## Vacuum polarization at the K-shell radius of Bi$^{82+}$: response to changed conditions

### The Uehling potential

An infinitely heavy point nucleus of charge $Ze$ binds a particle of charge $-e$ and mass $M$. In units with $\hbar=c=1$ the Coulomb potential energy is $V(r)=-Z\alpha/r$, where the fine-structure constant $\alpha$ is defined by the charge seen at large distance. We take vacuum polarization at one loop and to first order in the nuclear field, with a spin-1/2 particle of charge $\pm e$ and mass $m$ in the loop. For a bound electron and an electron–positron loop, $M=m=m_e$. Two symbols are kept because the masses will be varied separately.

The renormalized one-loop polarization of quantum electrodynamics multiplies the Fourier transform $-4\pi Z\alpha/q^2$ of $V$ by $1+P(q)$, where

$$
P(q)=\frac{2\alpha}{\pi}\int_0^1 dz\,z(1-z)\ln\left[1+z(1-z)\frac{q^2}{m^2}\right].
$$

Put $z=(1+v)/2$, use the symmetry in $v$, integrate by parts and substitute $v^2=1-1/t^2$. This gives

$$
P(q)=\frac{2\alpha}{3\pi}\int_1^\infty dt\,\frac{w(t)\,q^2}{q^2+4m^2t^2},\qquad
w(t)=\left(1+\frac{1}{2t^2}\right)\frac{\sqrt{t^2-1}}{t^2}.
$$

The factor $q^2$ cancels the Coulomb denominator, and $4\pi/(q^2+4m^2t^2)$ is the transform of $e^{-2mtr}/r$. The correction to $V$ is therefore a sum of Yukawa potentials, the Uehling potential

$$
U(r)=-\frac{Z\alpha}{r}\,\frac{2\alpha}{3\pi}\,I(mr),\qquad
I(x)=\int_1^\infty dt\,w(t)\,e^{-2xt}. \tag{1}
$$

Its ratio to the Coulomb potential is

$$
\rho=\frac{U}{V}=\frac{2\alpha}{3\pi}\,I(x),\qquad x=mr. \tag{2}
$$

Since $w>0$ for $t>1$, the function $I$ is positive, decreasing and convex. Thus $U$ adds to the attraction, and its relative weight grows toward the nucleus. At fixed $r$ the ratio does not contain $Z$.

### The two limits

**Short distance.** Define $f(t)=1-t\,w(t)$ for $t\ge1$ and $f(t)=1$ for $0\le t<1$. This function is positive, because $(tw)^2=1-3/(4t^4)-1/(4t^6)$. In terms of the exponential integral $E_1$,

$$
I(x)=E_1(2x)-\int_1^\infty dt\,\frac{f(t)}{t}\,e^{-2xt}.
$$

An antiderivative of $w$ is $\operatorname{arcosh}t-v+v^3/6$, so the last integral tends to $5/6-\ln2$ as $x\to0$. With $E_1(2x)\to-\gamma_E-\ln 2x$, where $\gamma_E$ is Euler's constant, $I$ approaches $I_<(x)=\ln(1/x)-\gamma_E-5/6$:

$$
U(r)\simeq-\frac{Z\alpha}{r}\,\frac{2\alpha}{3\pi}\left[\ln\frac{1}{mr}-\gamma_E-\frac56\right],\qquad mr\ll1. \tag{3}
$$

The remainder $D=I-I_<$ vanishes at $x=0$ and has the derivative $D'(x)=2\int_0^\infty f(t)\,e^{-2xt}\,dt$. The substitution $t=\sec\theta$ in the part with $t>1$ gives $\int_0^\infty f\,dt=3\pi/8$. Hence $0<D'<3\pi/4$, and for every $x>0$

$$
I_<(x)<I(x)<I_<(x)+\frac{3\pi}{4}x. \tag{4}
$$

**Long distance.** Write $w(t)=\sqrt{t-1}\,g(t)$. The function $g(t)=(1+1/(2t^2))\sqrt{t+1}/t^2$ decreases from $g(1)=3/\sqrt2$. With $t=1+y/x$,

$$
I(x)=\frac{e^{-2x}}{x^{3/2}}\,J(x),\qquad
J(x)=\int_0^\infty dy\,\sqrt y\,e^{-2y}\,g\!\left(1+\frac yx\right). \tag{5}
$$

As $x$ grows, the argument of $g$ falls toward 1, so $J$ rises monotonically to $g(1)\,\Gamma(3/2)/2^{3/2}=3\sqrt\pi/8$. Therefore $I$ approaches $I_>(x)=(3\sqrt\pi/8)\,e^{-2x}/x^{3/2}$ from below:

$$
U(r)\simeq-\frac{Z\alpha}{r}\,\frac{\alpha}{4\sqrt\pi}\,\frac{e^{-2mr}}{(mr)^{3/2}},\qquad mr\gg1. \tag{6}
$$

### The reference case

A Schrödinger state with principal quantum number $n$ and $l=n-1$ has a radial probability density proportional to $r^{2n}e^{-2Z\alpha Mr/n}$. We define the shell radius as the position of its maximum, so that

$$
r=\frac{n^2}{Z\alpha M},\qquad x=\frac{n^2}{Z\alpha}\,\frac mM. \tag{7}
$$

For the K shell of Bi$^{82+}$, with $Z$ = 83, $n=1$ and $M=m=m_e$, the radius is $r_K$ = 0.638 pm and $x_K=1/(Z\alpha)$ = 1.651. Quadrature of Eq. (1) gives $I(x_K)$ = 0.00593 and

$\rho_K$ = 9.19 × 10⁻⁶.

The Coulomb energy at this radius is −1.87 × 10⁵ eV, and the Uehling energy is −1.72 eV.

The point $x_K$ meets the condition of neither limit. The short-distance form gives $I_<$ = −1.91, which has the wrong sign, and the long-distance form gives $I_>$ = 0.0115, which is 1.94 times the integral. Near $x_K$ we therefore use inequalities that hold at every $x$.

### A rule for the response

Two monotonic functions supply such inequalities. The product $e^{2x}I(x)=\int_1^\infty w\,e^{-2x(t-1)}dt$ decreases with $x$, while $x^{3/2}e^{2x}I(x)=J(x)$ increases. If a change replaces $x$ by $\lambda x$, it follows that

$$
\frac{I(\lambda x)}{I(x)}\ \text{ lies between }\ A\ \text{ and }\ \lambda^{-3/2}A,\qquad A=e^{-2x(\lambda-1)}. \tag{8}
$$

The second end of this interval is the factor that Eq. (6) would predict. Both ends are below 1 for $\lambda>1$ and above 1 for $\lambda<1$, so the rule fixes the sign and brackets the size without any integration.

For small changes, define the sensitivity

$$
S(x)=-\frac{d\ln I}{d\ln x}=\frac{2x}{I(x)}\int_1^\infty dt\,t\,w(t)\,e^{-2xt}.
$$

The same two monotonic functions give $2x<S<2x+3/2$. Equations (2) and (7) then yield, at fixed $n$,

$$
d\ln\rho=S\,d\ln Z+(1+S)\,d\ln\alpha+S\,d\ln M-S\,d\ln m. \tag{9}
$$

At $x_K$ the sensitivity must lie between 3.30 and 4.80. Quadrature gives $S$ = 4.35.

### Six changes, predicted by reasoning

**Question.** One condition of the reference case is changed at a time, and $\rho$ is evaluated at the shell radius of the changed system. Does it rise or fall, and by what factor $F=\rho/\rho_K$?

**(a) The nuclear charge is lowered to 74, giving W$^{73+}$.** The charge cancels between $U$ and $V$, so it acts on $\rho$ through the radius. The K shell expands by $\lambda$ = 1.122 and moves outward through the polarization charge. The ratio must fall, and Eq. (8) places $F$ between 0.563 and 0.669.

**(b) The coupling $\alpha$ is raised by an assumed 1% in a model with unchanged masses.** Two effects act in the same direction. The prefactor in Eq. (2) grows, and the shell contracts, with $\lambda$ equal to the old coupling divided by the new. The ratio must rise. Multiplying Eq. (8) by the change of the prefactor places $F$ between 1.044 and 1.059. The linear estimate from Eq. (9) is a rise of 5.35%.

**(c) The loop mass is multiplied by an assumed factor of 2 in a model with unchanged $M$.** The orbit stays where it is, but the range $1/(2mt)$ of each Yukawa term shrinks. Here $\lambda$ equals the mass factor, and the ratio must fall, with $F$ between 0.0130 and 0.0368. If both masses were multiplied by the same factor, $x$ and $\rho$ would not change at all, since Eq. (7) contains their quotient.

**(d) The K-shell radius is taken from the Dirac equation.** For $Z\alpha<1$ the Dirac ground state has a radial density, summed over large and small components, proportional to $r^{2\gamma_1}e^{-2r/r_K}$, where $\gamma_1=\sqrt{1-(Z\alpha)^2}$. Its maximum lies at $\gamma_1r_K$, so $\lambda=\gamma_1$ = 0.796. The relativistic contraction must raise the ratio, with $F$ between 1.96 and 2.77.

**(e) The electron is promoted to the Schrödinger 2p state.** Equation (7) with $n=2$ gives $\lambda=4$. The Coulomb potential falls to one quarter, whereas $\rho$ acquires the factor $A=e^{-6x_K}$ and a further factor between $1/8$ and 1. Thus $F$ lies between 6.23 × 10⁻⁶ and 4.99 × 10⁻⁵.

**(f) The electron is replaced by a model particle of assumed mass $M$ = 50 $m_e$.** The nucleus remains a point, and the loop remains an electron loop. The shell contracts to $x$ = 0.0330, so the ratio must rise. Equation (8) confines $F$ to the wide interval from 25.4 to 8990. Because $x$ is now small, Eq. (4) is sharper: it places $I$ between 2.000 and 2.078. Division by $I(x_K)$ places $F$ between 337.0 and 350.2.

### The same changes, calculated

Evaluating the integral of Eq. (1) at each new value $x=\lambda x_K$ gives the last two columns of the table.

| Change | $x$ | Predicted $F$ | Calculated $F$ | Calculated $\rho$ |
|---|---|---|---|---|
| (a) W$^{73+}$ | 1.852 | 0.563 to 0.669 | 0.592 | 5.44 × 10⁻⁶ |
| (b) larger $\alpha$ | 1.635 | 1.044 to 1.059 | 1.055 | 9.69 × 10⁻⁶ |
| (c) heavier loop | 3.302 | 0.0130 to 0.0368 | 0.0169 | 1.55 × 10⁻⁷ |
| (d) Dirac radius | 1.314 | 1.96 to 2.77 | 2.48 | 2.28 × 10⁻⁵ |
| (e) 2p state | 6.604 | 6.23 × 10⁻⁶ to 4.99 × 10⁻⁵ | 9.63 × 10⁻⁶ | 8.85 × 10⁻¹¹ |
| (f) heavier bound particle | 0.0330 | 337.0 to 350.2 | 349.9 | 0.00322 |

Each calculated factor has the predicted direction and lies inside its interval. Rows (b), (c) and (f) are results of the respective models.

The scale factor $\lambda$ is varied continuously in the figure, which compares $F=I(\lambda x_K)/I(x_K)$ with the two bounds of Eq. (8) at fixed $\alpha$ and $x_K$ = 1.651. The points mark, from left to right, cases (f), (d), (a), (c) and (e); case (b) is left out because it also changes the prefactor. The calculated curve stays between the bounds, which meet at $\lambda=1$ and follow its steep fall as the shell expands, but lie far apart for the strong contraction of case (f).

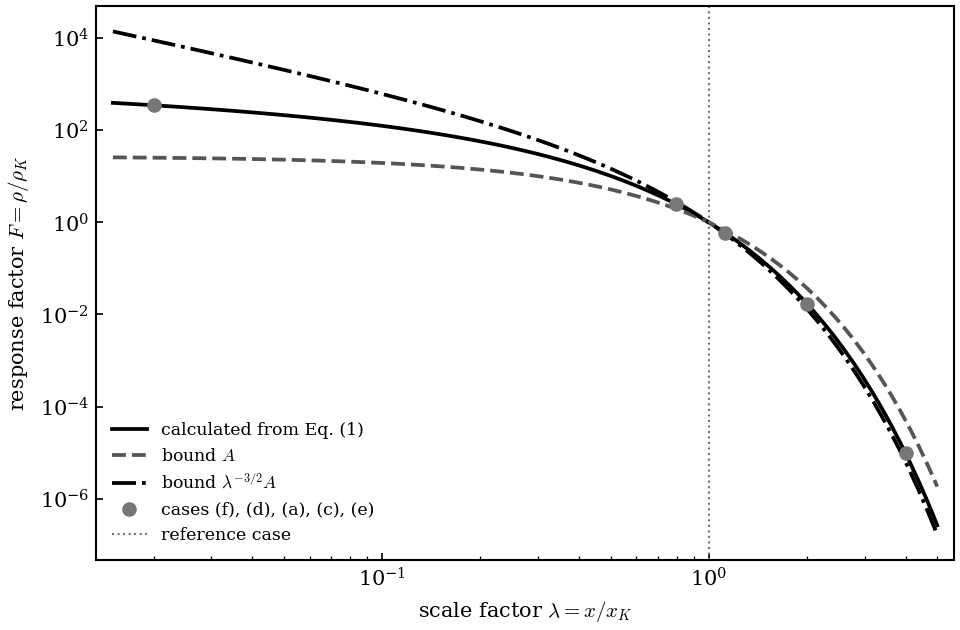

The response of $U$ itself follows on multiplying $F$ by the change of $V$. At the Schrödinger K-shell radius $V=-(Z\alpha)^2M$. In case (a), a decrease of 10.8% in nuclear charge therefore lowers $\rho$ by 40.8% and $|U|$ by 52.9%.

The sensitivity itself changes between the two limits. In case (e) it has grown to $S$ = 14.5, within the interval from $2x$ to $2x+3/2$ set by the exponential decay. At short distance, $I'=-1/x+D'$ with $D'>0$ gives $S<1/I$, which tends to zero with $x$. In case (f) the bound is 0.482 and the calculated value is $S$ = 0.446. A given small fractional contraction of the orbit thus produces a smaller relative gain in $\rho$ for the heavy model particle than for the electron.

### A change of observable: averaging over the K shell

Finally, return to the reference case and replace the ratio at one radius by the ratio of expectation values, $\bar\rho=\langle U\rangle/\langle V\rangle$. Its numerator is the level shift in first-order perturbation theory. For the Schrödinger 1s state, $\bar\rho$ is the average of $\rho$ with the normalized weight

$$
p(r)=\frac{4r}{r_K^2}\,e^{-2r/r_K},
$$

which is proportional to the radial density divided by $r$. The mean radius of this weight is $r_K$. Since $\rho$ is strictly convex in $r$, Jensen's inequality predicts $\bar\rho>\rho_K$: the gain inside $r_K$ outweighs the loss outside.

For the calculation, each Yukawa term is averaged separately, with the result

$$
\bar\rho=\frac{2\alpha}{3\pi}\int_1^\infty dt\,\frac{w(t)}{(1+x_Kt)^2}. \tag{10}
$$

For Bi$^{82+}$ this gives $\bar\rho$ = 1.25 × 10⁻⁴, which is 13.6 times $\rho_K$. With the Dirac density the weight is proportional to $r^{2\gamma_1-1}e^{-2r/r_K}$, and the power 2 in the denominator becomes $2\gamma_1<2$. Every term then grows, and the average rises to 2.35 × 10⁻⁴.

Averaging also weakens the response to the nuclear charge, because Eq. (10) contains no exponential in $x_K$. Under change (a), each term is multiplied by $[(1+x_Kt)/(1+\lambda x_Kt)]^2$, which decreases with $t$ from its value at $t=1$ toward $\lambda^{-2}$. The factor for $\bar\rho$ must therefore lie between 0.795 and 0.864. Quadrature gives 0.839, compared with 0.592 for the local ratio.

As $Z\alpha\to0$, the local ratio vanishes exponentially according to Eq. (6). In Eq. (10), however, $\int_1^\infty w\,t^{-2}dt=2/5$ gives $\bar\rho\simeq(4\alpha/15\pi)(Z\alpha)^2$. With $\langle V\rangle=-(Z\alpha)^2m_e$, the 1s level shift vanishes as a power of the nuclear charge:

$$
\langle U\rangle\simeq-\frac{4\alpha}{15\pi}\,(Z\alpha)^4\,m_e,\qquad Z\alpha\ll1.
$$